\section*{Quantum limit of sideband cooling}

\textbf{Statement.} A mechanical mode of frequency $\Omega$ (operator $b$) is coupled to a cavity mode (operator $a$) by $\hbar g(a+a^\dagger)(b+b^\dagger)$. The light has detuning $\Delta=\omega_L-\omega_c$ from the cavity resonance, and the cavity energy decays at the rate $\kappa$. Frequencies and rates in the formulas are angular. The light raises the phonon number $n$ by one at the rate $(n+1)A_+$ (Stokes) and lowers it by one at the rate $nA_-$ (anti-Stokes), with
\begin{equation}
A_\pm=\frac{g^2\kappa}{(\Delta\mp\Omega)^2+\kappa^2/4}. \label{rates}
\end{equation}
With a thermal bath of damping rate $\Gamma$ and occupation $n_{\rm th}$, the stationary mean phonon number is
\begin{equation}
n_f=\frac{A_++\Gamma n_{\rm th}}{\Gamma+A_--A_+}. \label{nf}
\end{equation}
For $\Gamma=0$ its minimum over $\Delta<0$ is
\begin{equation}
n_{\min}=\frac12\left[\sqrt{1+\left(\frac{\kappa}{2\Omega}\right)^2}-1\right]
\quad\text{at}\quad \Delta=-\sqrt{\Omega^2+\kappa^2/4}. \label{nmin}
\end{equation}

\textbf{Premises.} The coupling is linear in the displacement, the cavity is damped into a vacuum, and the transition rates are small compared with $\kappa$ and $\Omega$. Problems 1 to 5 prove the statement, Problem 6 drops the last premise, and Problem 7 treats a levitated silica sphere.

\subsection*{Problem 1. Coupling by coherent scattering}

A sphere small compared with the wavelength has the real polarisability $\alpha$. It sits in an optical tweezer whose field at the sphere is $E_0\cos\omega_Lt$. The tweezer beam runs perpendicular to the cavity axis $x$, and its amplitude is stationary at $x=0$. The cavity field, polarised parallel to the tweezer field, is $\mathcal E\cos(kx+\varphi)(a\,e^{-i\omega_Lt}+a^\dagger e^{i\omega_Lt})$ in the frame rotating at $\omega_L$. Find the coupling to first order in $x$ for a sphere at a cavity node, $\varphi=\pi/2$.

\textbf{Solution.} The coupling is
\begin{equation}
H_{\rm int}=\hbar g(a+a^\dagger)(b+b^\dagger),\qquad
g=\frac{\alpha E_0\mathcal E}{2\hbar}\,k\,x_{\rm zpf},\qquad
x_{\rm zpf}=\sqrt{\frac{\hbar}{2m\Omega}} . \label{coupling}
\end{equation}

\emph{Proof.} The energy of the induced dipole is $-\alpha E^2/2$, with $E$ the sum of both fields. The square of the tweezer field gives the trap, which is part of the mechanical Hamiltonian $\hbar\Omega b^\dagger b$. The square of the cavity field is proportional to $\cos^2(kx+\pi/2)=\sin^2kx$, which has no term of first order in $x$. The cross term is
\begin{equation}
-\alpha E_0\mathcal E\cos(kx+\varphi)\cos(\omega_Lt)\,(a\,e^{-i\omega_Lt}+a^\dagger e^{i\omega_Lt}).
\end{equation}
Over an optical period $\cos(\omega_Lt)\,e^{\mp i\omega_Lt}$ averages to $1/2$, so the cross term becomes $-\tfrac12\alpha E_0\mathcal E\cos(kx+\varphi)(a+a^\dagger)$. At the node $\cos(kx+\pi/2)=-\sin kx$, which is $-kx$ to first order. Inserting $x=x_{\rm zpf}(b+b^\dagger)$ gives \eqref{coupling}. The cross term vanishes at $x=0$, so a sphere at rest there does not drive the cavity, and the cavity starts from its vacuum.

\subsection*{Problem 2. Noise spectrum of the cavity}

The uncoupled cavity obeys
\begin{equation}
\dot a=(i\Delta-\kappa/2)a+\sqrt\kappa\,a_{\rm in},\qquad
\langle a_{\rm in}(t)a_{\rm in}^\dagger(t')\rangle=\delta(t-t'),
\end{equation}
and the other second moments of the input vanish. Find the spectrum $S(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle X(t)X(0)\rangle$ of $X=a+a^\dagger$.

\textbf{Solution.} The spectrum is a Lorentzian centred at $\omega=-\Delta$:
\begin{equation}
S(\omega)=\frac{\kappa}{(\omega+\Delta)^2+\kappa^2/4}. \label{spectrum}
\end{equation}

\emph{Proof.} The stationary solution is
\begin{equation}
a(t)=\sqrt\kappa\int_{-\infty}^{t}ds\,e^{(i\Delta-\kappa/2)(t-s)}a_{\rm in}(s).
\end{equation}
Of the four products in $\langle X(t)X(0)\rangle$, the one that survives is $\langle a(t)a^\dagger(0)\rangle$. For $t>0$ it equals
\begin{equation}
e^{(i\Delta-\kappa/2)t}\,\kappa\int_{-\infty}^{0}ds\,e^{\kappa s}=e^{(i\Delta-\kappa/2)t}.
\end{equation}
Stationarity gives $\langle X(-t)X(0)\rangle=\langle X(t)X(0)\rangle^*$, so the correlation is $e^{i\Delta t-\kappa|t|/2}$ for both signs of $t$. Its transform is
\begin{equation}
S(\omega)=2\int_0^\infty dt\,e^{-\kappa t/2}\cos[(\omega+\Delta)t],
\end{equation}
which is \eqref{spectrum}.

\emph{Photon-number noise.} The same spectrum governs a dispersive coupling $\hbar Gx\,a^\dagger a$ in a driven cavity. Write $a=\bar a+d$ with real mean $\bar a$. To first order in $d$, $a^\dagger a=\bar a^2+\bar a(d+d^\dagger)$. The constant force shifts the equilibrium position, and the rest has the form \eqref{coupling} with $g=G\bar a\,x_{\rm zpf}$. The photon-number spectrum is then $\bar a^2S(\omega)$, with $\Delta$ measured from the cavity resonance at the shifted position.

\subsection*{Problem 3. Stokes and anti-Stokes rates}

Find the rates at which the coupling \eqref{coupling} changes the phonon number from $n$ to $n\pm1$, to second order in $g$.

\textbf{Solution.} The rates are $(n+1)A_+$ and $nA_-$ with
\begin{equation}
A_-=g^2S(\Omega),\qquad A_+=g^2S(-\Omega), \label{golden}
\end{equation}
and \eqref{spectrum} turns these into \eqref{rates}.

\emph{Proof.} In the interaction picture $b$ becomes $b\,e^{-i\Omega t}$. To first order in $g$, the amplitude operator for $n\to n-1$ during a time $\tau$ is
\begin{equation}
c=-ig\sqrt n\int_0^\tau dt\,e^{-i\Omega t}X(t).
\end{equation}
The probability, summed over the final states of the cavity and its bath, is
\begin{equation}
\langle c^\dagger c\rangle=g^2n\int_0^\tau dt'\int_0^\tau dt\,e^{i\Omega(t'-t)}\langle X(t')X(t)\rangle .
\end{equation}
The correlation depends on $s=t'-t$ alone, so the double integral equals $\int_{-\tau}^{\tau}ds\,(\tau-|s|)\,e^{i\Omega s}\langle X(s)X(0)\rangle$. For $\kappa\tau\gg1$ it tends to $\tau S(\Omega)$. Division by $\tau$ gives the rate $ng^2S(\Omega)$. For $n\to n+1$ the matrix element is $\sqrt{n+1}$ and $\Omega$ changes sign, which gives $(n+1)g^2S(-\Omega)$. A time $\tau$ that is long compared with $1/\kappa$ and short compared with the inverse transition rates exists when these rates are small compared with $\kappa$.

For $\Delta<0$ the denominator of $A_-$ is smaller than that of $A_+$ by $-4\Delta\Omega$. Hence $A_->A_+$, and the light cools.

\subsection*{Problem 4. Stationary phonon number}

Besides the light in the cavity, a thermal bath acts with the downward rate $n\Gamma(n_{\rm th}+1)$ and the upward rate $(n+1)\Gamma n_{\rm th}$. The recoil of photons scattered into free space acts as a classical white force. Find the stationary distribution and its mean.

\textbf{Solution.} Let $\gamma$ be the recoil heating rate in phonons per time, and $\Lambda=\Gamma n_{\rm th}+\gamma$. For $\Gamma+A_->A_+$ the distribution is geometric, with mean
\begin{equation}
n_f=\frac{A_++\Lambda}{\Gamma+A_--A_+}. \label{nfull}
\end{equation}
For $\gamma=0$ this is \eqref{nf}.

\emph{Proof.} A classical force has a spectrum even in $\omega$. By the argument of Problem 3 it adds the same $\gamma$ to both rate coefficients. The totals are
\begin{equation}
R_\uparrow=A_++\Lambda,\qquad R_\downarrow=A_-+\Lambda+\Gamma .
\end{equation}
The probabilities $P_n$ are stationary if the flows between neighbouring levels balance:
\begin{equation}
(n+1)R_\uparrow P_n=(n+1)R_\downarrow P_{n+1}.
\end{equation}
Hence $P_n=(1-r)r^n$ with $r=R_\uparrow/R_\downarrow<1$. The mean is $r/(1-r)=R_\uparrow/(R_\downarrow-R_\uparrow)$, which is \eqref{nfull}. In $R_\downarrow-R_\uparrow$ the heating $\Lambda$ cancels, so recoil heats without damping.

\subsection*{Problem 5. The smallest phonon number}

Set $\Gamma=\gamma=0$. Minimise $n_f$ over $\Delta<0$, and find the limits for small and large $\kappa/\Omega$ and the optical damping $A_--A_+$ at the minimum.

\textbf{Solution.} The minimum is \eqref{nmin}. It tends to $(\kappa/4\Omega)^2$ for $\kappa\ll\Omega$ and to $\kappa/(4\Omega)$ for $\kappa\gg\Omega$. With $D=\sqrt{\Omega^2+\kappa^2/4}$ the optical damping there is
\begin{equation}
\Gamma_{\rm opt}=A_--A_+=\frac{4g^2\Omega}{\kappa D}. \label{gopt}
\end{equation}

\emph{Proof.} Write $\delta=-\Delta>0$. From \eqref{rates},
\begin{equation}
\frac{A_+}{A_--A_+}=\frac{(\Omega-\delta)^2+\kappa^2/4}{4\delta\Omega}
=\frac{1}{4\Omega}\left(\delta+\frac{D^2}{\delta}\right)-\frac12 . \label{ratio}
\end{equation}
The sum in brackets is at least $2D$, with equality at $\delta=D$, because $\delta+D^2/\delta-2D=(\delta-D)^2/\delta$. The minimum is therefore $D/(2\Omega)-1/2$, which is \eqref{nmin}.

With $\epsilon=\kappa/(2\Omega)$ the minimum can be written
\begin{equation}
n_{\min}=\frac{\epsilon^2}{2\left(\sqrt{1+\epsilon^2}+1\right)} .
\end{equation}
It tends to $\epsilon^2/4=(\kappa/4\Omega)^2$ for $\epsilon\to0$ and to $\epsilon/2=\kappa/(4\Omega)$ for $\epsilon\to\infty$.

The smallest phonon number rises with $\kappa/\Omega$, first quadratically and then linearly, and stays below both limiting forms, which cross at $\kappa=4\Omega$. Plotted is $n_{\min}$ for $\Gamma=\gamma=0$, with the detuning at its optimum for each $\kappa/\Omega$. The vertical line marks the sphere of Problem 7, whose $\kappa/\Omega=0.633$ lies on the quadratic side of the crossing.

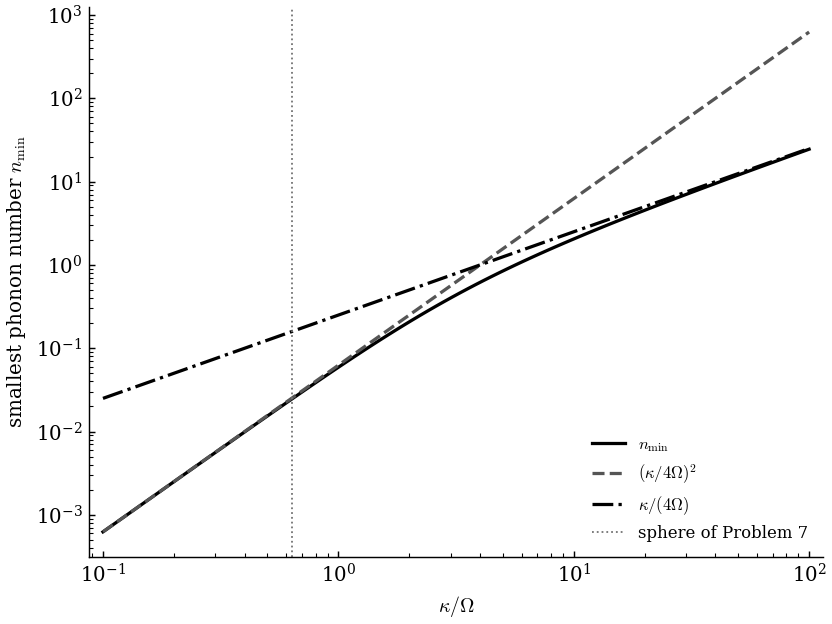

At $\delta=D$ the denominators in \eqref{rates} become $2D(D\pm\Omega)$ for $A_\pm$. Their inverses differ by $\Omega/[D(D^2-\Omega^2)]=4\Omega/(D\kappa^2)$, and multiplication by $g^2\kappa$ gives \eqref{gopt}. The coupling $g$ sets the speed of cooling and cancels from $n_{\min}$.

\subsection*{Problem 6. Second moments at finite coupling}

Find an equation for the stationary phonon number that does not expand in $g$.

\textbf{Solution.} Let $u=(x_b,p_b,X,Y)$ with $x_b=b+b^\dagger$, $p_b=-i(b-b^\dagger)$, $X=a+a^\dagger$ and $Y=-i(a-a^\dagger)$. The matrix $V$ of symmetrised second moments solves
\begin{equation}
MV+VM^{T}=-\mathrm{diag}(2\Lambda+\Gamma,\;2\Lambda+\Gamma,\;\kappa,\;\kappa), \label{lyap}
\end{equation}
\begin{equation}
M=\begin{pmatrix}-\Gamma/2&\Omega&0&0\\-\Omega&-\Gamma/2&-2g&0\\0&0&-\kappa/2&-\Delta\\-2g&0&\Delta&-\kappa/2\end{pmatrix},
\end{equation}
and the phonon number is $n=(V_{11}+V_{22}-2)/4$.

\emph{Proof.} With the coupling \eqref{coupling} the equations of motion are
\begin{align}
\dot b&=-(i\Omega+\Gamma/2)b-igX+\xi,\\
\dot a&=(i\Delta-\kappa/2)a-igx_b+\sqrt\kappa\,a_{\rm in}.
\end{align}
The rates of Problem 4 correspond to white noise with $\langle\xi^\dagger(t)\xi(t')\rangle=\Lambda\delta(t-t')$ and $\langle\xi(t)\xi^\dagger(t')\rangle=(\Lambda+\Gamma)\delta(t-t')$. Sums and differences with the adjoint equations give $\dot u=Mu+{}$noise. The noise feeds $2\Lambda+\Gamma$ into each mechanical variance and $\kappa$ into each optical one, so $\dot V=0$ is \eqref{lyap}. Finally $x_b^2+p_b^2=4b^\dagger b+2$.

\emph{Check of the limit.} Take $\Gamma=\gamma=0$, $g=0.001\,\Omega$, the detuning of \eqref{nmin} and $\kappa/\Omega=0.633$. Equation \eqref{lyap} then gives $n=0.02443$, and \eqref{nmin} gives $0.02443$.

\subsection*{Problem 7. A levitated silica sphere}

A silica sphere at a cavity node oscillates along the cavity axis at $\Omega/2\pi=305$ kHz and is cooled by coherent scattering into a cavity with $\kappa/2\pi=193$ kHz. The model further assumes a coupling $g/2\pi=20$ kHz, a gas at $300$ K with damping $\Gamma/2\pi=0.00005$ Hz, and recoil heating $\gamma/2\pi=1$ kHz. Find (a) the quantum limit, (b) the phonon number with heating, (c) the coupling that gives $n_f=0.5$, and (d) the phonon number from \eqref{lyap}.

\textbf{Solution.} The quantum limit is $n_{\min}=0.0244$. With the assumed heating the model gives $n_f=0.281$.

(a) The best detuning is $\Delta/2\pi=-320$ kHz. With $\kappa/(2\Omega)=0.316$, equation \eqref{nmin} gives $n_{\min}=0.0244$. This limit rests on the two given frequencies and not on the assumed parameters. At $\Delta=-\Omega$, equation \eqref{ratio} gives $\kappa^2/(16\Omega^2)=0.0250$, which is larger.

(b) At the detuning of (a), equation \eqref{rates} gives
\begin{equation}
\frac{A_-}{2\pi}=8.10\ \text{kHz},\qquad
\frac{A_+}{2\pi}=0.193\ \text{kHz}.
\end{equation}
The gas has $n_{\rm th}=1/(e^{\hbar\Omega/k_BT}-1)$, which is 20.5 million. The total heating is $\Lambda/2\pi=2.02$ kHz, and \eqref{nfull} yields $n_f=0.281$. The ground state is occupied with probability $P_0=1/(1+n_f)=0.781$. The coefficient $R_\downarrow$ is $0.0524$ of $\kappa$, below a tenth.

(c) At fixed detuning $A_+=n_{\min}\Gamma_{\rm opt}$, so \eqref{nfull} reads $n_f=(n_{\min}\Gamma_{\rm opt}+\Lambda)/(\Gamma+\Gamma_{\rm opt})$. Solving for $\Gamma_{\rm opt}$ and using \eqref{gopt} gives
\begin{equation}
g=\sqrt{\frac{\kappa D}{4\Omega}\,\frac{\Lambda-n_f\Gamma}{n_f-n_{\min}}} .
\end{equation}
For $n_f=0.5$ this is $g/2\pi=14.7$ kHz. The required coupling diverges as the target approaches $n_{\min}$ from above.

(d) Equation \eqref{lyap} with the same parameters gives $n=0.293$. It differs from the value in (b) by less than a tenth of that value. The solution $V$ is positive definite, as is the diagonal matrix in \eqref{lyap}, so by Lyapunov's theorem the eigenvalues of $M$ have negative real parts and the stationary state is stable.